# At what avalanche current density does the parasitic emitter of a SiC trench MOSFET turn on?

## Question

I have a model of a 4H-SiC trench MOSFET cell with a deep p+ shield. A p+ column ties the shield to the source metal. Beside the column, a strip of p-body runs beneath the n+ source to the trench wall. The strip is 1000 nm long, and I assume a sheet resistance of 50000 Ω per square for it.

In avalanche, holes enter the strip from below, uniformly along its length, and leave through the column at one end. My design load is a hole current density of 5000 A/cm² into the strip, at a junction temperature of 300 K.

At what density does the n+ source start to inject electrons, so that the parasitic n-p-n transistor turns on? I was going to put 0.7 V into the formula for the emitter junction. Does the cell then survive the load?

## Answer

The threshold is $J_\text{on}=2V_\text{on}/(R_sL_s^2)$, and in your model $V_\text{on}$ is 2.88 V, not 0.7 V. The cell stays below turn-on at your load. The route through 0.7 V comes first, because its failure shows what has to replace it.

### An attempt that is wrong

> **This attempt is wrong, and so is its answer.**
>
> **Step 1.** Let $x$ run from the contact at $x=0$ to the trench wall at $x=L_s$. The holes that enter beyond $x$ all pass $x$ on their way to the contact, so the current per unit width is
> $$K(x)=J\,(L_s-x).$$
>
> **Step 2.** The body potential rises away from the contact as $dV/dx=R_sK(x)$. At the far end it reaches
> $$V(L_s)=\tfrac12R_sJL_s^2 .$$
>
> **Step 3.** The emitter is a p-n junction, and a p-n junction turns on at 0.7 V. Hence $V_\text{on}$ is 0.7 V.
>
> **Step 4.** Setting $V(L_s)=V_\text{on}$ gives $J_\text{on}=2V_\text{on}/(R_sL_s^2)$, which is 2800 A/cm². The load of 5000 A/cm² is above this, so the transistor turns on. The strip has to be shortened to 748 nm.

### The symptom

If the emitter is on, it must inject a current. So compute the electron current that crosses the junction at 0.7 V.

Take the neutral p-body under the source as the base of the transistor, with these premises:

- Its thickness is $W$ and its hole density $p_0$ is uniform.
- Injection is low-level: the injected electron density stays well below $p_0$.
- Electrons cross the base vertically by diffusion, without recombination.
- The reverse-biased drain side sweeps electrons away, so their density there is zero.
- Boltzmann statistics hold, and mobilities are constant.

With a forward bias $V$ on the emitter junction, the electron density at the emitter edge of the base is

$$n(0)=\frac{n_i^2}{p_0}\,e^{qV/kT},\qquad n_i^2=N_cN_v\,e^{-E_g/kT}.$$

Here $q$ is the positive elementary charge, and $N_c$ and $N_v$ are the effective densities of states. Without recombination the density falls linearly to zero across $W$. The magnitude of the electron current density is therefore

$$J_n=\frac{qD_n\,n(0)}{W}=\frac{qD_n\,n_i^2}{p_0W}\,e^{qV/kT}.$$

The product $p_0W$ also fixes the sheet resistance of the strip:

$$R_s=\frac{1}{q\mu_p\,p_0W}\quad\Longrightarrow\quad \frac{1}{p_0W}=q\mu_pR_s .$$

Insert this and the Einstein relation $D_n=\mu_nkT/q$. The result is

$$J_n=J_{00}\,\exp\!\left(-\frac{E_g-qV}{kT}\right),\qquad J_{00}=q\,kT\,\mu_n\mu_p\,N_cN_v\,R_s. \tag{1}$$

The thickness $W$ has dropped out, because it enters the electron current and the sheet resistance through the same product.

For the gap I use the compiled value for 4H-SiC, 3.26 eV (Deguchi 2016). The temperature of that value is not stated, and the model holds the gap fixed. The other parameters are assumed:

- effective densities of states $N_c$ = 2 × 10¹⁹ cm⁻³ and $N_v$ = 2 × 10¹⁹ cm⁻³ at 300 K
- mobilities $\mu_n$ = 400 cm²/(V s) and $\mu_p$ = 50 cm²/(V s)

At 0.7 V, equation (1) gives an electron current density of 2.62 × 10⁻³⁵ A/cm². Let an emitter of 1 cm² sit at this bias over its whole area. The mean time between two injected electrons is then 1.9 × 10⁸ years.

That is the symptom. The attempt declares a transistor to be on while its emitter passes less than one electron in a million years.

### The faulty line

The faulty line is **Step 3**: "a p-n junction turns on at 0.7 V". Steps 1 and 2 are sound for a uniform entry of holes, and Step 4 is sound algebra once the right voltage is supplied.

Equation (1) shows what Step 3 overlooks. The current depends on the difference $E_g-qV$, so a turn-on voltage belongs to a gap, a temperature and a chosen current density. It cannot be carried over from one semiconductor to another.

One can also ask which gap would make Step 3 true. Call the current density that counts as turn-on $J_c$, and assume 100 A/cm² for it. Setting $J_n=J_c$ in (1) and solving for the gap gives

$$E_g^{*}=qV+kT\ln\frac{J_{00}}{J_c}.$$

With $V$ equal to 0.7 V and the other parameters unchanged, $E_g^{*}$ is 1.08 eV. Step 3 thus describes a junction with that gap, whereas yours has 3.26 eV.

### The mended derivation

**1. The potential along the strip.** Measure the body potential from the source metal. The n+ source and the p+ column are taken to be at the potential of the metal, so the body potential $V(x)$ is also the forward bias of the emitter junction at $x$. The strip is ohmic, and all holes that enter it leave through the contact. Then

$$V(x)=\int_0^x R_sJ(L_s-x')\,dx'=R_sJ\left(L_sx-\frac{x^2}{2}\right).$$

The slope $R_sJ(L_s-x)$ is positive up to the far end, so the bias is largest there:

$$V(L_s)=\frac{R_sJL_s^2}{2}. \tag{2}$$

The factor $\tfrac12$ comes from the uniform entry: the current per unit width falls linearly from $JL_s$ at the contact to zero at the trench wall, and its mean is half of $JL_s$.

**2. The turn-on voltage.** Define turn-on as the state in which the electron current density at the far end equals $J_c$. Equation (1) then gives

$$V_\text{on}=\frac{E_g}{q}-\frac{kT}{q}\ln\frac{J_{00}}{J_c}. \tag{3}$$

At 300 K the first term is 3.26 V and the second subtracts 0.382 V. What remains is $V_\text{on}$ = 2.88 V.

**3. The threshold.** Equating (2) and (3) gives

$$\boxed{J_\text{on}=\frac{2V_\text{on}}{R_sL_s^2}=\frac{2}{R_sL_s^2}\left(\frac{E_g}{q}-\frac{kT}{q}\ln\frac{J_{00}}{J_c}\right)}$$

For your strip this is 1.15 × 10⁴ A/cm².

**4. Do the premises hold at this point?** Two of them can be checked within the model.

*Low-level injection.* The ratio of injected electrons to holes at the emitter edge is

$$\frac{n(0)}{p_0}=\frac{J_cW}{qD_np_0}=\frac{J_c\,\mu_pR_sW^2}{D_n}.$$

For an assumed base thickness of 500 nm it is 0.060. This is below a tenth, as the derivation of (1) needs.

*The hole budget.* Let $y=L_s-x$ be the distance from the trench wall. At threshold the bias is $V=V_\text{on}(1-y^2/L_s^2)$, so the electron current density is a Gaussian in $y$:

$$J_n(y)=J_c\exp\!\left(-\frac{qV_\text{on}}{kT}\,\frac{y^2}{L_s^2}\right).$$

Integrate over the strip and divide by the hole current $J_\text{on}L_s$. With $b=qV_\text{on}/kT$, the ratio of electron to hole current is

$$\frac{1}{J_\text{on}L_s}\int_0^{L_s}J_n\,dy=\frac{J_c}{J_\text{on}}\,\frac{\sqrt{\pi}}{2\sqrt b}\,\operatorname{erf}\sqrt b .$$

Its value is 7.3 × 10⁻⁴, less than a thousandth. The chosen threshold therefore marks the onset of injection, at which the holes still carry nearly all of the current through the strip.

### The size of the error

The prefactor $2/(R_sL_s^2)$ cancels in the ratio of the two thresholds:

$$\frac{J_\text{on}}{J_\text{wrong}}=\frac{V_\text{on}}{V_\text{wrong}}.$$

At 300 K this ratio is 4.11. The wrong attempt puts the threshold too low by that factor.

For a fixed load $J_d$, the longest permitted strip is $L_\text{max}=\sqrt{2V_\text{on}/(R_sJ_d)}$. The length is thus wrong by the square root of the same factor.

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Emitter voltage (V) | 0.7 | 2.88 |
| Threshold $J_\text{on}$ (A/cm²) | 2800 | 1.15 × 10⁴ |
| Longest strip at 5000 A/cm² (nm) | 748 | 1520 |

The verdict on the cell changes with the voltage. Your load lies above the wrong threshold and below the mended one. The strip of 1000 nm can stay as it is, with a margin of 2.30 in current density.

Strip length $L_s$ is varied in the plot of the two thresholds, with $R_s$ fixed at 50000 Ω per square, the temperature at 300 K and $J_c$ at 100 A/cm². The wrong threshold falls to the design load at 748 nm, the mended one only at 1520 nm. Your strip lies between these two lengths, where the choice of voltage decides the verdict.

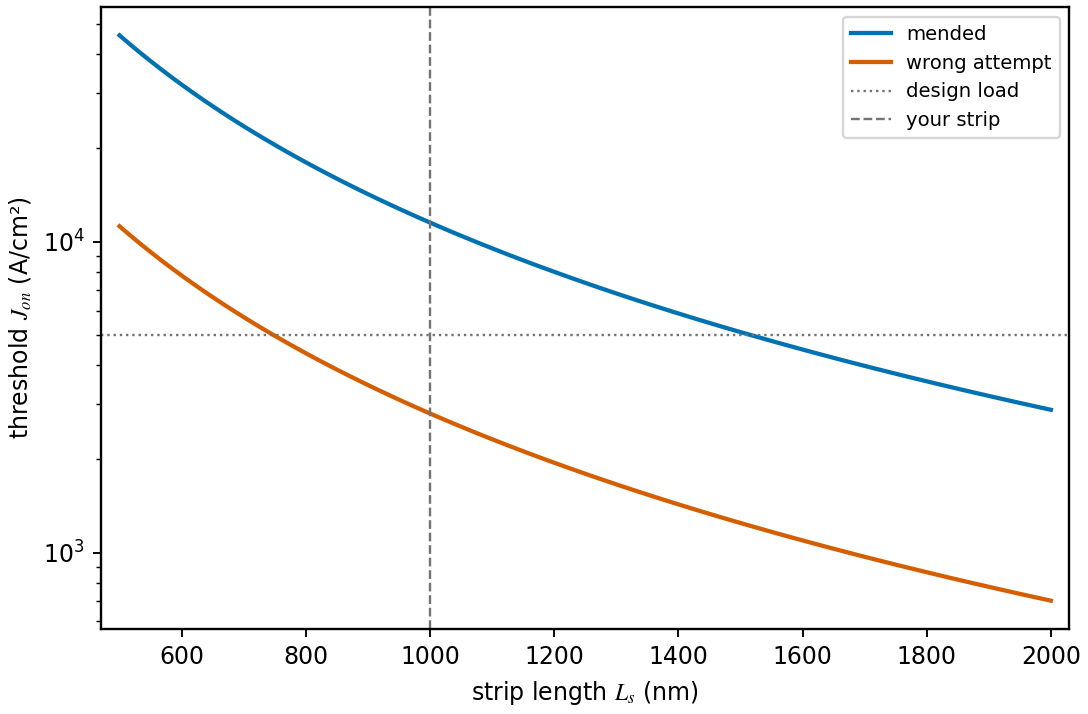

**Does the result hang on the assumed parameters?** At fixed $R_s$, the quantities $N_c$, $N_v$, $\mu_n$, $\mu_p$ and $J_c$ enter $V_\text{on}$ through the logarithm in (3). A tenfold change in one of them shifts $V_\text{on}$ by $(kT/q)\ln 10$, which is 59.5 mV, or 2.1 % of the threshold. The sheet resistance acts more strongly, since $J_\text{on}$ also carries the prefactor $1/R_s$. Your assumed $R_s$ therefore sets the scale of the threshold, while the ratio of the two thresholds depends on it through the logarithm alone.

### What heating does

Avalanche heats the junction, so the threshold should be checked hot as well. For parabolic bands $N_c$ and $N_v$ each grow as $T^{3/2}$. With the gap, the mobilities and $R_s$ held fixed, $J_{00}$ then grows as $T^4$. Differentiating (3) gives

$$\frac{dV_\text{on}}{dT}=-\frac{k}{q}\left(\ln\frac{J_{00}}{J_c}+4\right).$$

At 300 K the slope is −1.62 mV/K. Evaluating (3) directly at three temperatures gives:

| $T$ (K) | $V_\text{on}$ (V) | $J_\text{on}$ (A/cm²) | $V_\text{on}/V_\text{wrong}$ |
|---|---|---|---|
| 300 | 2.88 | 1.15 × 10⁴ | 4.11 |
| 450 | 2.62 | 1.05 × 10⁴ | 3.75 |
| 600 | 2.35 | 9410 | 3.36 |

The threshold falls with heating, but at 600 K it still exceeds your load, and 0.7 V is still too low by more than a factor of three. These rows isolate the effect of the junction. A change of $R_s$ with temperature has to be put in separately, through both the prefactor and $J_{00}$.

### From the strip to the whole cell

The density $J$ above counts the holes that enter the strip, per unit area of the strip. The shield takes the rest of the avalanche current directly to the column. Let a fraction $f$ of the hole current of a cell pass through the strip, and let the cell have pitch $P$ and one strip. Current per unit width is conserved, so $fJ_\text{cell}P=JL_s$, and turn-on occurs at

$$J_\text{cell,on}=\frac{J_\text{on}L_s}{fP}=\frac{2V_\text{on}}{fP\,R_sL_s}.$$

For an assumed fraction of 0.1 and an assumed pitch of 4000 nm, this is 2.88 × 10⁴ A/cm² averaged over the cell. With 0.7 V it would have been 7000 A/cm², wrong by the same factor as before.

The formula also separates the two design measures. At fixed $f$ and $P$, halving the strip length doubles the cell threshold, and so does a shield that halves the fraction $f$ at fixed strip length. Neither measure repairs a wrong $V_\text{on}$, which multiplies the threshold in every such design.